# False-alarm bound and first-order delay of the likelihood-ratio CUSUM

## Premises and claims

**P1.** The observations $X_1,X_2,\dots$ are independent. For a change at time $\nu\ge1$, $X_n$ has density $f_0$ for $n<\nu$ and density $f_1$ for $n\ge\nu$. For counts, the densities are probabilities and the integrals below are sums.

**P2.** The densities $f_0$ and $f_1$ are known, are positive on the same set, and define different distributions.

**P3.** The information number $I=\int f_1\ln(f_1/f_0)\,dx$ is finite.

Logarithms are natural. The symbols $P_0,E_0$ refer to a sequence drawn entirely from $f_0$, and $P_1,E_1$ to one drawn entirely from $f_1$. Define

$$Z_n=\ln\frac{f_1(X_n)}{f_0(X_n)},\qquad W_n=Z_1+\dots+Z_n,\qquad W_0=0,$$

and write $Z$ for a single increment, so that $I=E_1Z$. The cumulative sum (CUSUM) chart with limit $h>0$ and its signal time are

$$S_n=\max(0,\,S_{n-1}+Z_n),\qquad T=\min\{n\ge1:S_n\ge h\},\tag{1}$$

with $T=\infty$ if the limit is never reached. The chart starts from $S_0=0$ unless another starting value is named.

The in-control average run length is $L_0=E_0T$. The mean delay for a change at $\nu$ is

$$D_\nu=E\,[\,T-\nu+1\mid T\ge\nu\,],$$

where the expectation is taken under P1. A signal at the first changed observation thus counts as a delay of 1, and $D_1=E_1T$.

**To be shown.** Under P1–P3, $L_0\ge e^h$ for every $h>0$, and $D_\nu$ divided by $h/I$ tends to 1 as $h\to\infty$, uniformly in $\nu$.

## Step 1. Moments of the increment

By P2 the ratio $f_1/f_0$ and its reciprocal are defined on the common support. Therefore

$$E_0e^{Z}=\int f_0\,\frac{f_1}{f_0}\,dx=1,\qquad E_1e^{-Z}=\int f_1\,\frac{f_0}{f_1}\,dx=1.\tag{2}$$

Three facts follow.

- The negative part of $Z$ is at most $e^{-Z}$, so its mean under $P_1$ is at most 1. Together with P3 this gives $E_1|Z|<\infty$.
- For $z\ne0$ one has $z>1-e^{-z}$, with equality at $z=0$. By P2, $Z\neq0$ with positive probability, so $I>1-E_1e^{-Z}=0$.
- Since $E_0e^Z=1$, the event $Z\le0$ has positive probability under $P_0$. The chart therefore stays at zero for any given finite number of steps with positive probability, and the condition $T\ge\nu$ in the definition of $D_\nu$ has positive probability.

## Step 2. Solution of the recursion

Let the chart start from $S_0=s$ with $0\le s<h$. Subtracting $W_n=W_{n-1}+Z_n$ from both sides of the recursion in (1) gives

$$S_n-W_n=\max(-W_n,\;S_{n-1}-W_{n-1}).$$

Induction on $n$ then yields

$$S_n=W_n+\max(s,\,-W_1,\dots,-W_n).\tag{3}$$

For $s=0$ this reads

$$S_n=\max_{0\le k\le n}\,(W_n-W_k).\tag{4}$$

Equation (3) shows that $S_n\ge W_n$ and that $S_n$ is nondecreasing in $s$. Equation (4) shows that $S_n$ is nondecreasing in each of $Z_1,\dots,Z_n$.

## Step 3. Wald's identity

Let $Y_n$ be a fixed function of $X_n$, with the $X_n$ independent and identically distributed and $E|Y_1|<\infty$. Let $N$ be a stopping time with $EN<\infty$. The event $\{N\ge n\}$ is determined by $X_1,\dots,X_{n-1}$ and is therefore independent of $Y_n$. With $\mathbf 1\{\cdot\}$ denoting an indicator,

$$E\sum_{n=1}^{N}Y_n=\sum_{n\ge1}E\big[Y_n\mathbf 1\{N\ge n\}\big]=EY_1\sum_{n\ge1}P(N\ge n)=EY_1\;EN.\tag{5}$$

The same calculation with $|Y_n|$ gives a finite result, which justifies exchanging sum and expectation.

## Step 4. Excursions against the drift

Define the nonnegative variables

$$U=\sup_{n\ge0}W_n,\qquad M=\sup_{n\ge0}(-W_n).$$

Fix $u>0$ and let $\sigma$ be the first $n$ with $W_n>u$. The joint density of $X_1,\dots,X_n$ under $P_0$ equals $e^{-W_n}$ times that under $P_1$. Hence

$$P_0(\sigma=n)=E_1\big[e^{-W_n}\mathbf 1\{\sigma=n\}\big]\le e^{-u}P_1(\sigma=n).$$

Summing over $n$ gives $P_0(U>u)\le e^{-u}$. Exchanging $f_0$ and $f_1$ reverses the sign of $W_n$, so the same argument gives $P_1(M>u)\le e^{-u}$. The mean of a nonnegative variable is the integral of its tail probability, and $\int_0^\infty e^{-u}du=1$. Thus

$$E_0U\le1,\qquad E_1M\le1.\tag{6}$$

## Step 5. The false-alarm bound

Introduce the auxiliary statistic

$$R_n=\sum_{k=0}^{n-1}e^{W_n-W_k},\qquad R_0=0.$$

Taking out the factor $e^{Z_n}$, which is common to all terms, gives $R_n=(1+R_{n-1})\,e^{Z_n}$. Since $Z_n$ is independent of the earlier observations, (2) implies

$$E_0[\,R_n-R_{n-1}\mid X_1,\dots,X_{n-1}\,]=(1+R_{n-1})-R_{n-1}=1.\tag{7}$$

In particular $E_0R_n=n$, so each $R_n$ is integrable.

Write $T\wedge n=\min(T,n)$. The stopped statistic is the telescoping sum

$$R_{T\wedge n}=\sum_{k=1}^{n}(R_k-R_{k-1})\,\mathbf 1\{T\ge k\}.$$

Each indicator is determined by the observations before time $k$. Applying (7) term by term gives

$$E_0R_{T\wedge n}=\sum_{k=1}^nP_0(T\ge k)=E_0(T\wedge n)\le L_0.\tag{8}$$

At a signal, $S_T\ge h>0$. The term $k=T$ in (4) is zero, so the maximum is attained at some $k<T$. Consequently $e^{S_T}$ is one of the positive terms of $R_T$, and $R_T\ge e^h$. On the event $T>n$ the stopped statistic is nonnegative. Equation (8) therefore gives

$$L_0\ge e^h\,P_0(T\le n)\qquad\text{for every }n.$$

If $P_0(T<\infty)=1$, the probability on the right tends to 1 as $n\to\infty$. Otherwise $L_0$ is infinite. In both cases

$$\boxed{L_0\ge e^h.}\tag{9}$$

## Step 6. Upper bound on the delay

Let $d(s)$ be the mean of $T$ under $P_1$ for a chart started from $s$, so that $D_1=d(0)$. By Step 2 a higher start cannot postpone the signal, and hence $d(s)\le d(0)$.

To bound the amount by which the last step passes the limit, truncate the increments at a level $c>0$:

$$Y_n=\min(Z_n,c),\qquad V_n=Y_1+\dots+Y_n,\qquad I_c=E_1\min(Z,c).$$

Because $|Y_n|\le|Z_n|$, dominated convergence gives $I_c\to I$ as $c\to\infty$. Since $I>0$, we may choose $c$ with $I_c>0$.

Let $\tau$ be the first $n$ with $V_n\ge h$. From $S_n\ge W_n\ge V_n$ it follows that $T\le\tau$. Before $\tau$ the sum $V_n$ lies below $h$, and one step adds at most $c$. Thus $V_{\tau\wedge n}\le h+c$. Wald's identity (5), applied to the bounded stopping time $\tau\wedge n$, gives

$$I_c\,E_1(\tau\wedge n)=E_1V_{\tau\wedge n}\le h+c.$$

Letting $n\to\infty$ and using monotone convergence,

$$d(s)\le d(0)\le E_1\tau\le\frac{h+c}{I_c}.\tag{10}$$

In particular, the signal time has a finite mean under $P_1$ for every starting value.

## Step 7. Lower bound on the delay

The maximum in (3) is at most $s+M$, since $s$ and $M$ are both nonnegative. At the signal, therefore,

$$h\le S_T\le W_T+s+M.$$

By (10), Wald's identity applies to $T$ and gives $E_1W_T=I\,d(s)$. Taking expectations and using (6) yields $h\le I\,d(s)+s+1$, that is,

$$d(s)\ge\frac{h-s-1}{I},\qquad\text{and in particular}\qquad D_1\ge\frac{h-1}{I}.\tag{11}$$

## Step 8. A change at an arbitrary time

Suppose no signal has occurred before $\nu$. The chart then holds a value $S_{\nu-1}$ in $[0,h)$, produced by in-control data. The later observations are independent of this value and have density $f_1$. Hence

$$D_\nu=E_0\big[\,d(S_{\nu-1})\mid T\ge\nu\,\big].\tag{12}$$

Since $d(s)\le d(0)$, this gives $D_\nu\le D_1$ at once.

A lower bound requires the conditional mean of $S_{\nu-1}$. By (4), $S_{\nu-1}$ is the largest of the sums of the last $j$ increments, for $j=0,\dots,\nu-1$. Under $P_0$, reversing the order of the increments leaves their joint distribution unchanged. So $S_{\nu-1}$ has the distribution of $\max_{0\le j\le\nu-1}W_j$, which is at most $U$. By Step 4 it has a finite variance and $E_0S_{\nu-1}\le1$.

Harris's inequality states that two square-integrable functions of independent real variables, one nondecreasing and the other nonincreasing in every variable, have a covariance of at most zero. By Step 2, $S_{\nu-1}$ is nondecreasing in each increment. The indicator of $T\ge\nu$, which requires $S_1,\dots,S_{\nu-1}$ all to lie below $h$, is nonincreasing in each increment. Therefore

$$E_0\big[S_{\nu-1}\mathbf 1\{T\ge\nu\}\big]\le E_0S_{\nu-1}\;P_0(T\ge\nu)\le P_0(T\ge\nu).$$

Dividing by $P_0(T\ge\nu)$ gives $E_0[S_{\nu-1}\mid T\ge\nu]\le1$. Inserting (11) into (12), and adding the upper bound (10), we obtain for every $\nu\ge1$

$$\frac{h-2}{I}\le D_\nu\le D_1\le\frac{h+c}{I_c}.\tag{13}$$

## Step 9. The first-order delay

The truncation level is free, so take $c=\sqrt h$ with $h$ large enough that $I_c>0$. Dividing (13) by $h/I$ gives

$$1-\frac2h\le\frac{D_\nu}{h/I}\le\Big(1+\frac1{\sqrt h}\Big)\frac{I}{I_{\sqrt h}}.$$

Neither outer expression contains $\nu$, and both tend to 1 because $I_{\sqrt h}\to I$. Thus, under P1–P3 and uniformly in the change time,

$$\boxed{D_\nu=\frac hI\,\big[1+o(1)\big]\qquad(h\to\infty).}\tag{14}$$

For a required in-control run length $A>1$, the choice $h=\ln A$ guarantees $L_0\ge A$ by (9). By (14) the delay then grows as $(\ln A)/I$.

## Numerical illustration: particle counts in a plasma etcher

The mean particle count per wafer rises from $\lambda_0=$ 2 to $\lambda_1=$ 4. The counts are modelled as independent Poisson variables, and the results below belong to this model. An in-control average run length of at least $A=$ 100 wafers is required.

**Increment and information.** For a count $x=0,1,2,\dots$ the probabilities are $f_r(x)=e^{-\lambda_r}\lambda_r^x/x!$ with $r=0,1$. The factorials cancel in the ratio, leaving

$$Z=b\,(X-\kappa),\qquad b=\ln\frac{\lambda_1}{\lambda_0},\qquad\kappa=\frac{\lambda_1-\lambda_0}{b}.$$

Since $E_1X=\lambda_1$,

$$I=\lambda_1\ln\frac{\lambda_1}{\lambda_0}-(\lambda_1-\lambda_0).$$

Both distributions are positive on all nonnegative integers and $I$ is finite, so P2 and P3 hold. The values are $b=$ 0.693, $\kappa=$ 2.885 particles and $I=$ 0.773 per wafer.

**Chart.** The limit is $h=\ln A=$ 4.605. In units of particles, $C_n=S_n/b$ obeys

$$C_n=\max(0,\,C_{n-1}+X_n-\kappa)$$

and signals on reaching $H=h/b=$ 6.644. The first-order delay is $h/I=$ 5.96 wafers.

**Delay bounds.** Choose $c=$ 2. The counts with $Z<c$ are $x=0,\dots,5$, so

$$I_c=c-\sum_{x=0}^{5}\big[c-b(x-\kappa)\big]f_1(x),$$

which equals 0.603. By (13), the mean delay lies between 3.37 and 11.0 wafers for any change time. For a change at the first wafer, (11) raises the lower bound to 4.67 wafers.

**Direct calculation of the run lengths.** For a fixed sequence of counts, raising $\kappa$ cannot increase any $C_n$ and so cannot bring the signal forward. Since $23/8<\kappa<26/9$, the charts with these two reference values and the same $H$ bracket the run length.

With a rational reference value $p/q$, the variable $qC_n$ is an integer. Before a signal it takes the values $i=0,\dots,m-1$, where $m=\lceil qH\rceil$. Conditioning on the next count shows that the mean run lengths $\ell_i$ from these states satisfy

$$\ell_i=1+\sum_{j=0}^{m-1}Q_{ij}\,\ell_j,\qquad Q_{ij}=\sum_{x\ge0}f_r(x)\,\mathbf 1\{j=\max(0,\,i+qx-p)\}.$$

A sufficiently large count causes a signal from any state, so every row sum of $Q$ is below 1 and the system has a unique solution. Its component $\ell_0$ is the in-control run length for $r=0$ and the delay from a zero start for $r=1$.

| Mean run length, in wafers | Reference value $23/8$ | Reference value $26/9$ | Bounds from (9)–(11) |
|---|---|---|---|
| In control | 652.3 | 656.0 | at least 100 |
| Change at the first wafer | 6.7712 | 6.7777 | 4.67 to 11.0 |

The likelihood-ratio chart thus has an in-control average run length between 652.3 and 656.0 wafers, which satisfies $L_0\ge e^h$. Its mean delay $D_1$ lies between 6.7712 and 6.7777 wafers, or between 1.1360 and 1.1371 times the first-order value $h/I$.

The ratios of the delay bounds to $h/I$ approach 1 from above and below as the limit $h$ grows, the upper ratio more slowly than the lower ones. They are plotted for $\lambda_0=$ 2 and $\lambda_1=$ 4, with $c=\sqrt h$ in the upper bound as in Step 9. The point between the upper and lower curves is the directly calculated ratio $D_1/(h/I)$ at $h=$ 4.605, for the reference value $23/8$.

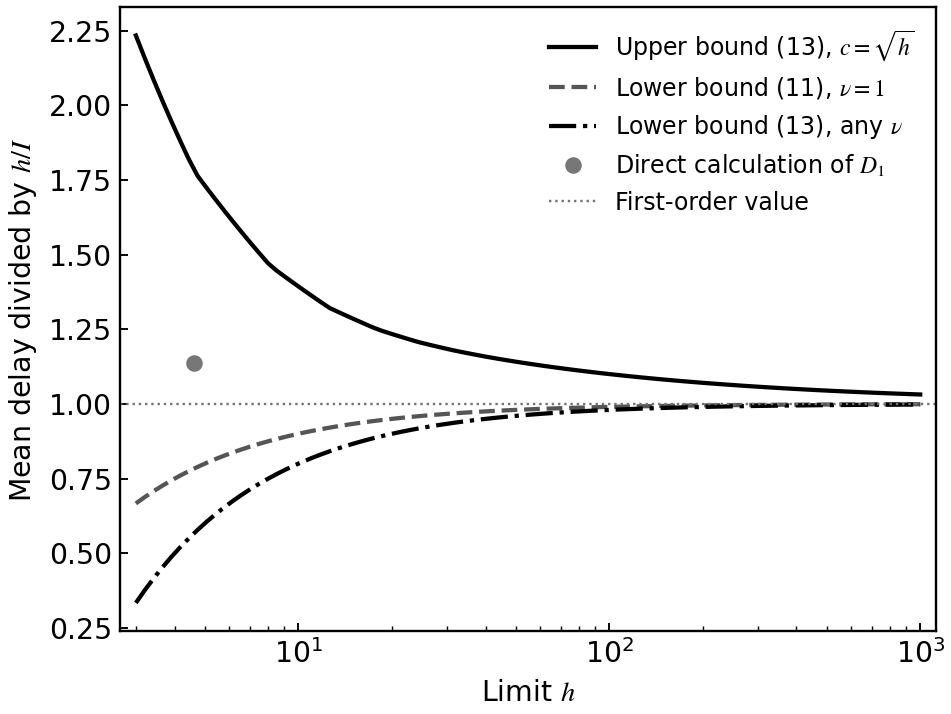

